# Thick-film law for surface resistivity

**The line under comment.** A metal film of thickness $d$ has two equal surfaces of specularity $p$. To first order in $\lambda/d$ its resistivity along the film is

$$\rho=\rho_0\left[1+\frac{3\lambda(1-p)}{8d}\right].$$

Here $\lambda$ is the bulk mean free path and $\rho_0$ the bulk resistivity. Each comment below takes one step of the derivation and supplies its reasons.

**Premises.**

1. The film fills $0<z<d$ and is unbounded along $x$ and $y$. Its potential is flat in equilibrium. A weak, steady field $E$ points along $x$, and the response is kept to first order in $E$.
2. The energy $\varepsilon$ depends on the magnitude of the wave vector $\mathbf k$ alone, so the velocity $\mathbf v$ is parallel to $\mathbf k$. The metal is degenerate: $-f_0'(\varepsilon)$ is taken as a delta function at the Fermi energy, where $f_0$ is the Fermi function and the prime means $d/d\varepsilon$.
3. Scattering inside the film has the bulk relaxation time $\tau$, and $\lambda=v_F\tau$ with Fermi speed $v_F$.
4. At a surface a fraction $p$ of the arriving electrons, the same for every angle, is reflected as by a mirror. The rest leaves with a distribution that depends on energy alone. Both processes conserve energy and particle number, and $0\le p\le1$.

The electron charge is $-e$ with $e>0$.

## Comment 1. "Linearise the Boltzmann equation"

Write $f=f_0+f_1(\mathbf k,z)$. The force is $-eE$ along $x$, and $\hbar^{-1}\partial f_0/\partial k_x=v_xf_0'$. The terms of first order in $E$ are

$$v_z\frac{\partial f_1}{\partial z}-eEv_xf_0'=-\frac{f_1}{\tau}.$$

Take out the bulk solution as a factor:

$$f_1=eE\tau\,v_xf_0'\,g .$$

Division by the common factor leaves

$$\tau v_z\frac{\partial g}{\partial z}+g=1 .$$

In the bulk $g=1$. The function $g$ therefore states which fraction of its bulk drift a group of electrons carries.

The equation contains the direction of motion through $v_z$ alone. Let $u=|v_z|/v_F$, which lies between 0 and 1, and let $g_+$ and $g_-$ belong to $v_z>0$ and $v_z<0$. Then

$$\pm\lambda u\,\frac{\partial g_\pm}{\partial z}+g_\pm=1,$$

with the solutions

$$g_+=1-A\,e^{-z/(\lambda u)},\qquad g_-=1-B\,e^{-(d-z)/(\lambda u)} .$$

The constants $A$ and $B$ may depend on $u$. Each exponential starts at the surface that the electrons have left and decays along their way.

## Comment 2. "The field is uniform across the film"

In a steady state $\nabla\times\mathbf E=0$, so $\partial E_x/\partial z=\partial E_z/\partial x$. The right side is zero because nothing depends on $x$. Hence $E_x$ has one value at all depths.

A transverse field is not needed either. Since $f_1$ is $v_x$ times a function of $\varepsilon$, $v_z$ and $z$, its integral over all wave vectors vanishes. No charge builds up, and the choice $E_z=0$ agrees with Poisson's equation. The same oddness in $v_x$ removes any current along $z$.

## Comment 3. "Diffusely scattered electrons carry no drift"

This follows from particle conservation. At $z=0$ the arriving electrons have the distribution $f_0+eE\tau v_xf_0'g_-$. At fixed energy and fixed $u$, the second term averages to zero over the azimuth, because $v_x$ does. The arriving flux at each energy is therefore that of $f_0$.

Let the diffuse part leave with distribution $f_D(\varepsilon)$. The flux that leaves is that of $pf_0+(1-p)f_D$. Equality of the two fluxes requires

$$pf_0+(1-p)f_D=f_0,$$

so $f_D=f_0$ for $p<1$. For $p=1$ there is no diffuse part.

Mirror reflection reverses $v_z$ and keeps $v_x$ and $\varepsilon$. The factor $eE\tau v_xf_0'$ is thus the same before and after it, and the surface conditions become

$$g_+(0)=p\,g_-(0),\qquad g_-(d)=p\,g_+(d).$$

## Comment 4. "By symmetry the two constants are equal"

The equality can be read from the conditions themselves. With $q=e^{-d/(\lambda u)}$ they are

$$1-A=p(1-Bq),\qquad 1-B=p(1-Aq).$$

Subtract the second from the first:

$$(B-A)(1+pq)=0 .$$

Since $1+pq>0$, it follows that $A=B$, and either condition then gives

$$A=\frac{1-p}{1-pq}.$$

The denominator sums repeated crossings: $1/(1-pq)=1+pq+p^2q^2+\dots$, where each further crossing brings one factor $p$ for a mirror reflection and one factor $q$ for survival of the drift deficit across the film.

## Comment 5. "Average over the thickness"

The quantity to average is the conductivity. The current density is

$$j_x=-2e\int\frac{d^3k}{(2\pi)^3}\,v_xf_1
=2e^2E\tau\int\frac{d^3k}{(2\pi)^3}\,v_x^2\,(-f_0')\,g .$$

The delta function places the integral on the Fermi sphere. Division by the bulk value, for which $g=1$, leaves an average over directions with weight $3v_x^2/v_F^2$. In polar coordinates about $z$, $v_x^2/v_F^2=(1-u^2)\cos^2\varphi$, and the azimuth integral of $\cos^2\varphi$ is $\pi$. The local conductivity is therefore

$$\frac{\sigma(z)}{\sigma_0}=\frac34\int_0^1(1-u^2)\,(g_++g_-)\,du,\qquad \sigma_0=\frac1{\rho_0}.$$

By Comment 2 all depths share the same $E$, so the layers conduct in parallel. The film resistivity is $\rho=1/\bar\sigma$, where $\bar\sigma$ is the mean of $\sigma(z)$ over $z$.

Both exponentials have the same mean:

$$\frac1d\int_0^d e^{-z/(\lambda u)}\,dz=\frac{\lambda u}{d}(1-q).$$

Two equal terms turn the prefactor $3/4$ into $3/2$:

$$\frac{\bar\sigma}{\sigma_0}=1-\frac{3\lambda(1-p)}{2d}\,J,\qquad
J=\int_0^1u(1-u^2)\,\frac{1-q}{1-pq}\,du .$$

No assumption about $d/\lambda$ has entered so far.

## Comment 6. "For a thick film drop the exponentials"

The quantity $q=e^{-d/(\lambda u)}$ depends on direction, so its removal under the integral needs a bound that holds for all $u$. Separate the part that remains when $q=0$:

$$\frac{1-q}{1-pq}=1-\frac{(1-p)q}{1-pq}.$$

Because $0\le q\le1$, we have $1-pq\ge1-p$. For $p<1$ the last fraction therefore lies between 0 and $q$; for $p=1$ it is zero. Because $1/u\ge1$, we also have $q\le e^{-d/\lambda}$ for every direction. Grazing electrons, with small $u$, have the smallest $q$: they lose the memory of a surface within a depth $\lambda u$.

The remaining integral is elementary:

$$\int_0^1u(1-u^2)\,du=\frac12-\frac14=\frac14 .$$

Together these statements give

$$J=\frac14(1-\delta),\qquad 0\le\delta\le e^{-d/\lambda}.$$

With the abbreviation

$$a=\frac{3\lambda(1-p)}{8d}$$

the conductivity is

$$\frac{\bar\sigma}{\sigma_0}=1-a(1-\delta).$$

The coefficient $3/8$ is thus the product of $3/2$ from the two surfaces and $1/4$ from the angles. As $\lambda/d\to0$, $\delta$ falls faster than any power of $\lambda/d$. The conductivity has no term of second or higher order in $\lambda/d$.

## Comment 7. "Invert to obtain the resistivity"

The inversion creates the higher powers. Set $s=a(1-\delta)$ and take $d\ge\lambda$, so that $0\le s\le a\le3/8$. The identity

$$\frac{\rho}{\rho_0}=\frac1{1-s}=1+s+\frac{s^2}{1-s}$$

gives the deviation from the first-order law:

$$\frac{\rho}{\rho_0}-(1+a)=\frac{s^2}{1-s}-a\delta .$$

The function $s^2/(1-s)$ grows with $s$ on this interval. Hence

$$-a\,e^{-d/\lambda}\le\frac{\rho}{\rho_0}-(1+a)\le\frac{a^2}{1-a}.$$

Both bounds vanish faster than $\lambda/d$ as $\lambda/d\to0$. This proves

$$\boxed{\;\rho=\rho_0\left[1+\frac{3\lambda(1-p)}{8d}\right]+O\!\left(\rho_0\frac{\lambda^2}{d^2}\right)\;}$$

under the stated premises. The second-order term of the resistivity is $\rho_0a^2$, and it comes from the inversion.

## Comment 8. "Each surface acts on its own"

Keep $z$ fixed and let $d\to\infty$. Then $q\to0$, $A\to1-p$, and the term from the far surface disappears. What remains is the profile at a single surface:

$$\frac{\sigma(z)}{\sigma_0}=1-\frac34(1-p)\int_0^1(1-u^2)\,e^{-z/(\lambda u)}\,du .$$

At $z=0$ the integral is $2/3$, and the local conductivity is $\sigma_0(1+p)/2$. The two halves of this value have a direct meaning: arriving electrons carry their full bulk share, and leaving electrons carry the fraction $p$ of theirs.

Now integrate the deficit over depth. The exponential contributes $\lambda u$, and the angular integral is again $1/4$:

$$\int_0^\infty\left[1-\frac{\sigma(z)}{\sigma_0}\right]dz=\frac{3(1-p)\lambda}{16}.$$

Two surfaces remove twice this length. Apart from the exponentially small $\delta$, the film conducts like bulk metal of thickness

$$d_{\text{eff}}=d-\frac{3(1-p)\lambda}{8}.$$

The ratio $d/d_{\text{eff}}=1/(1-a)$ reproduces the result of Comment 7 with $\delta=0$.

## Comment 9. "Insert numbers"

Take a model metal film of thickness 400 nm at 300 K, with an assumed mean free path of 38 nm at that temperature and an assumed specularity of 0.2 at both surfaces. The ratio $\rho/\rho_0$ needs no value for $\rho_0$.

The thickness is 10.5 mean free paths. The first-order term is

$$a=\frac{3\lambda(1-p)}{8d},$$

which equals 0.0285. The results for this model film are:

| Quantity | Value |
|---|---|
| $\rho/\rho_0$ from the first-order law | 1.02850 |
| $\rho/\rho_0$ from the integral $J$ of Comment 5 | 1.02934 |
| integral result minus first-order law | 8.4 × 10⁻⁴ |
| upper bound $e^{-d/\lambda}$ on $\delta$ | 2.7 × 10⁻⁵ |
| lost thickness $3(1-p)\lambda/8$ | 11.4 nm |

The first-order law thus assigns the model film a resistivity 2.85 % above that of its bulk metal.

The resistivity ratio $\rho/\rho_0$ is plotted against the film thickness $d$, from one mean free path upwards, with $\lambda$ = 38 nm and $p$ = 0.2 held fixed. The integral result lies above the first-order law and below the ratio $d/d_{\text{eff}}$, which neglects $\delta$. With growing thickness it first merges with $d/d_{\text{eff}}$, while the gap to the first-order law closes more slowly.

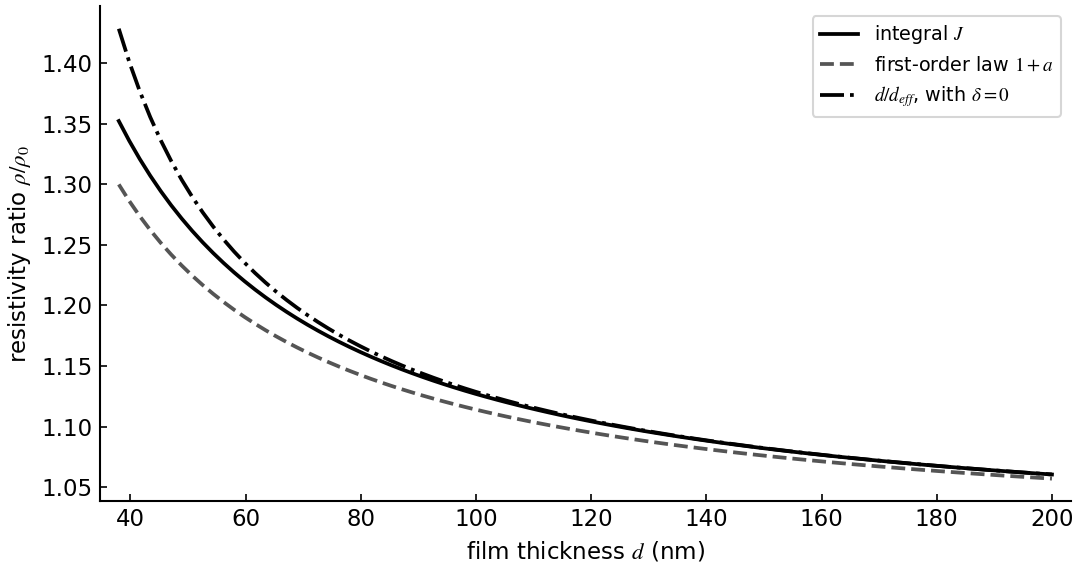

